Removing a perpendicular anisotropy barrier with a voltage

Conventions. The free layer is a circular disc of radius R, thickness t and area A = πR². Its magnetisation has fixed magnitude M_s and one common direction (a macrospin), at polar angle θ from the film normal z and azimuth φ. One face touches an insulating barrier of thickness d. T is the temperature and k is Boltzmann's constant. Energies per area are denoted by lower-case letters. SI units are used.

Problem 1. The barrier at zero bias

The disc has a bulk anisotropy energy K_b sin²θ per volume and an interface anisotropy energy K_i sin²θ per area. Its volume-averaged demagnetising factors are N_z along the normal and N_x along any in-plane direction. Find the energy barrier between the "up" and "down" states without an applied field.

Solution. For a uniformly magnetised body the magnetostatic energy per volume is ½μ₀M_s² times the quadratic form of the demagnetising tensor with the magnetisation direction. For the disc this form is

N_z cos²θ + N_x sin²θ = N_z − (N_z − N_x) sin²θ.

The three averaged factors add up to 1, and the two in-plane factors are equal by symmetry. Hence N_x = (1 − N_z)/2 and

N_z − N_x = (3N_z − 1)/2.

Multiplying the volume terms by t, adding the interface term and dropping the constant gives

e(θ) = b₀ sin²θ,
b₀ = K_b t + K_i − ½μ₀M_s² t (3N_z − 1)/2.

Let b₀ > 0. The minima lie at θ = 0 and θ = π, with e = 0. Every continuous path between them crosses the equator θ = π/2, where e = b₀. The path at constant φ reaches no higher energy, so the barrier is Ab₀. In units of kT it is

Δ = A b₀/(kT).

The quantity b₀ is the net areal anisotropy. The bulk part enters it in proportion to the thickness, while the interface part does not.

Problem 2. The shape factor of the disc

Find N_z for the disc as a single integral that depends on p = t/R.

Solution. With the magnetisation along z, the top and bottom faces carry magnetic surface charge densities +M_s and −M_s. There is no charge elsewhere. The magnetostatic energy is μ₀/(8π) times the double surface integral of the product of the charge densities divided by their distance.

Let ρ be the in-plane separation of two surface points. The two same-face contributions each give M_s²/ρ, and the two cross contributions each give −M_s²/√(ρ² + t²). Therefore

E = (μ₀M_s²/4π) ∫∫ [1/ρ − 1/√(ρ² + t²)] dS dS′,

where both integrals run over the disc. Setting this equal to ½μ₀M_s² N_z A t defines N_z.

For a fixed separation vector of length ρ, the allowed positions of the first point fill the overlap of two discs whose centres are ρ apart. Write ρ = Rs. The overlap area is R²c(s), and it consists of two equal circular segments:

c(s) = 4 ∫ from s/2 to 1 of √(1 − x²) dx
= 2 arccos(s/2) − (s/2)√(4 − s²), for 0 ≤ s ≤ 2.

The separation vectors between ρ and ρ + dρ cover an area 2πρ dρ. Insertion of this weight gives

N_z = [1/(πp)] ∫ from 0 to 2 of c(s) [1 − s/√(s² + p²)] ds.

The result depends on t and R through their ratio alone. Together with Problem 1 it fixes the shape contribution to b₀.

Problem 3. The critical voltage

A voltage V falls entirely across the barrier, where the field is uniform. Choose V > 0 for the polarity that lowers the perpendicular anisotropy. Let the interface anisotropy change linearly with the field, with coefficient ξ > 0 (energy per area per field). All other parameters are independent of V. Find the voltage at which the barrier vanishes.

Solution. The field has magnitude V/d, so the interface anisotropy becomes K_i − ξV/d. The other terms of Problem 1 are unchanged:

e(θ, V) = b(V) sin²θ, b(V) = b₀ − ξV/d.

As long as b(V) > 0, the argument of Problem 1 applies and the barrier is Ab(V). In units of kT,

Δ(V) = Δ − ξAV/(kT d).

It vanishes at

V_c = Δ kT d/(ξA).

The dimensions agree: ξA/d is an energy divided by a voltage.

The curvature of e at θ = 0 is 2b(V). It changes sign at the same voltage. Thus the barrier disappears exactly when the perpendicular state loses its stability. For V > V_c the equator has the lowest energy.

Substituting Δ kT = Ab₀ gives the equivalent form

V_c = b₀d/ξ.

The explicit factors A and T have cancelled. At fixed material parameters and thicknesses, the area affects V_c through N_z alone. At fixed Δ and T, by contrast, V_c is proportional to 1/A, because a smaller element then needs a larger b₀.

The slope dΔ/dV = −ξA/(kT d) does not contain K_b. Bulk anisotropy raises the barrier without raising the rate at which voltage removes it.

Problem 4. A static in-plane field

Add an in-plane flux density B_x = μ₀H_x > 0. Find the new threshold, and express it through the zero-voltage barriers Δ without the field and Δ_H with the field.

Solution. Define m = M_s B_x t. The Zeeman term gives

e(θ, φ) = b sin²θ − m sinθ cosφ.

For 0 < m < 2b, the two minima lie at φ = 0 and sinθ = m/(2b), one in each hemisphere. Their energy is −m²/(4b). Every path between them crosses the equator, whose lowest energy is b − m, at φ = 0. The path along φ = 0 has its highest point there. The barrier per area is therefore

b − m + m²/(4b) = b[1 − m/(2b)]².

At θ = π/2 and φ = 0 the second derivative of e with respect to θ is m − 2b. The two minima merge there when b = m/2, so b(V) = m/2 gives the threshold

V_H = (b₀ − m/2)d/ξ.

The barrier now vanishes while b is still positive. At zero voltage,

Δ_H = Δ[1 − m/(2b₀)]².

Hence b₀ − m/2 = (kT/A)√(ΔΔ_H), and

V_H = √(ΔΔ_H) kT d/(ξA).

The geometric mean of the two barriers replaces Δ. Inserting Δ_H alone into the formula of Problem 3 would give too small a voltage, since Δ_H < Δ. At m = 0 both barriers coincide and V_c is recovered.

Problem 5. Charge, stored energy and band tilt

The barrier is a linear dielectric with static relative permittivity κ and band gap E_g. Find the surface charge density and the dielectric energy at V_c. Then find the voltage at which the tilted valence and conduction bands begin to overlap in energy.

Solution. The charge density on the electrodes is σ = ε₀κV/d. At V_c it becomes

σ_c = ε₀κb₀/ξ.

The barrier thickness has cancelled. The capacitance is ε₀κA/d, so the dielectric energy at V_c is

U_c = ε₀κA V_c²/(2d).

Division by Δ kT = ξAV_c/d gives

U_c/(Δ kT) = ε₀κV_c/(2ξ).

This ratio compares the electrical energy placed in the barrier with the magnetic energy barrier that is removed.

For the band tilt, let both band edges follow the electrostatic potential energy and let E_g keep its zero-field value. Across the barrier each edge shifts by eV, where e here denotes the elementary charge. The valence edge at one face reaches the conduction edge at the other when

eV = E_g.

At a larger voltage, states of both bands exist at the same energy. The distance over which the edges shift by one gap is w = E_g d/(eV), and overlap means w < d.

Problem 6. An FePd/MgO element with high bulk anisotropy

Consider a model FePd/MgO disc of diameter 20 nm at 300 K, with free-layer thickness t = 2 nm and MgO thickness d = 1.5 nm. The magnetic parameters are assumed:

K_b = 1.5 × 10⁶ J/m³
K_i = 3 × 10⁻⁴ J/m²
M_s = 10⁶ A/m
ξ = 10⁻¹³ J/(V m)

For MgO, take the compiled bulk values κ = 9.8 (Hong 2013) and E_g = 7.83 eV (Miglio 2020), and apply them to the thin barrier at the stated temperature.

(a) Find Δ and V_c.
(b) Find the threshold in an assumed in-plane flux density of 0.05 T.
(c) Test the insulating premise at V_c.
(d) For an assumed field limit of 1 V/nm, find how much of the barrier can be removed. Then choose A and K_b so that an assumed zero-bias barrier Δ = 60 vanishes at this limit, with all other parameters except the shape factor unchanged.

Solution.

(a) The ratio p = t/R is 0.200. The integral of Problem 2 gives N_z = 0.797, so N_z − N_x = 0.695. The contributions to b₀ are

bulk: 0.00300 J/m²
interface: 3 × 10⁻⁴ J/m²
shape: −8.73 × 10⁻⁴ J/m²

Their sum is b₀ = 0.00243 J/m². The area is 314 nm², which gives

Δ = 184.

The critical voltage is

V_c = Δ kT d/(ξA) = 36.4 V,

corresponding to a field of 24.3 V/nm. The slope has magnitude ξA/(kT d) = 5.06 per volt. The bulk term is the largest contribution to b₀ and hence to V_c.

(b) The field gives m = 1.00 × 10⁻⁴ J/m². The threshold falls to

V_H = 35.6 V.

The zero-voltage barrier in this field is Δ_H = 177. Using √(ΔΔ_H) in the formula of Problem 4 returns the same V_H.

(c) Without the in-plane field, the potential-energy drop at V_c is 36.4 eV. This exceeds E_g. The band edges shift by one gap over w = 0.323 nm, which is shorter than d. The bands therefore overlap in energy, and the barrier no longer has a common energy gap from face to face. The value of V_c is an extrapolation of the linear dielectric model beyond the onset of band overlap.

Within that extrapolation, the electrode charge is 13.1 elementary charges per nm². The ratio U_c/(Δ kT) is 1.58 × 10⁴.

(d) The field limit corresponds to V_m = 1.50 V. The energy drop eV_m is below E_g, so the band overlap of part (c) is absent. This voltage removes the fraction

V_m/V_c = 4.12 percent

of the barrier and leaves Δ(V_m) = 176. To remove the whole barrier of the original disc at V_m, the coefficient would have to be

ξ = b₀d/V_m = 2.43 × 10⁻¹² J/(V m).

With ξ kept at its assumed value, the two design conditions are

b₀ = ξV_m/d and A = Δ kT d/(ξV_m).

The first requires b₀ = 1.00 × 10⁻⁴ J/m². The second requires A = 2490 nm², or a diameter of 56.3 nm. For this wider disc the integral of Problem 2 gives N_z = 0.904. Solving the expression for b₀ in Problem 1 for the bulk anisotropy yields

K_b = {b₀ − K_i + ½μ₀M_s² t (3N_z − 1)/2}/t
= 4.38 × 10⁵ J/m³.

The redesigned model element has a larger area and a smaller bulk anisotropy. It has Δ = 60 at zero bias and reaches zero barrier at V_c = 1.50 V. The larger area supplies the thermal barrier, while the smaller net areal anisotropy brings the critical field down to the chosen limit.

The plot below shows the barrier Δ(V) of the original and the redesigned disc against voltage on a logarithmic axis, without an in-plane field, at T = 300 K, t = 2 nm, d = 1.5 nm and the assumed ξ. The redesigned disc starts from a lower barrier and loses it at V_m, where the original disc still keeps most of its own. The barrier of the original disc vanishes only beyond the onset of band overlap at 7.83 V, in the range where the linear dielectric model is extrapolated.

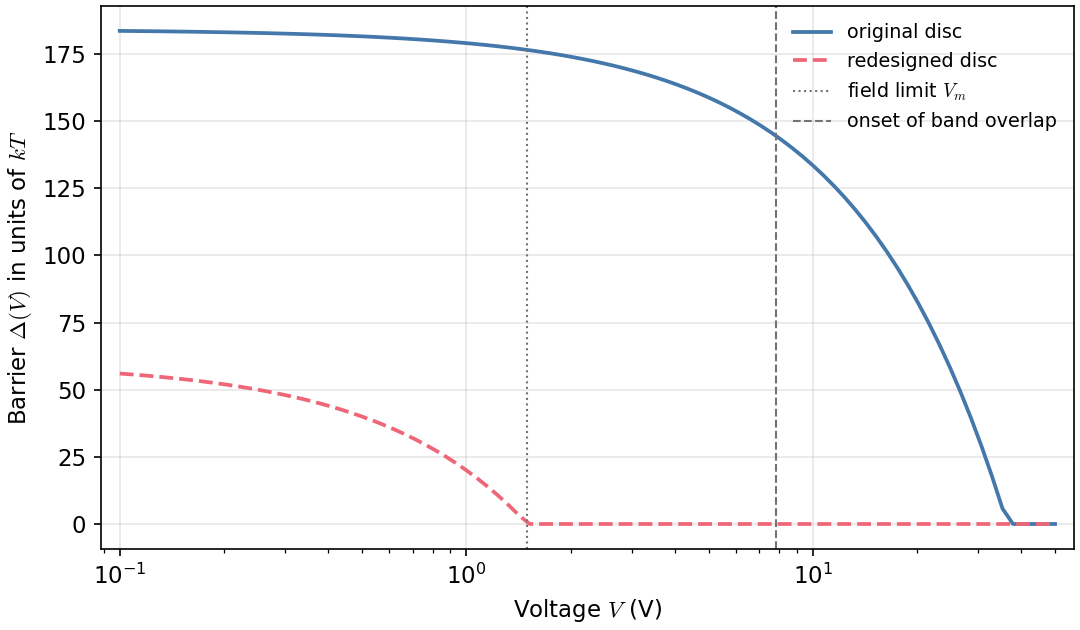

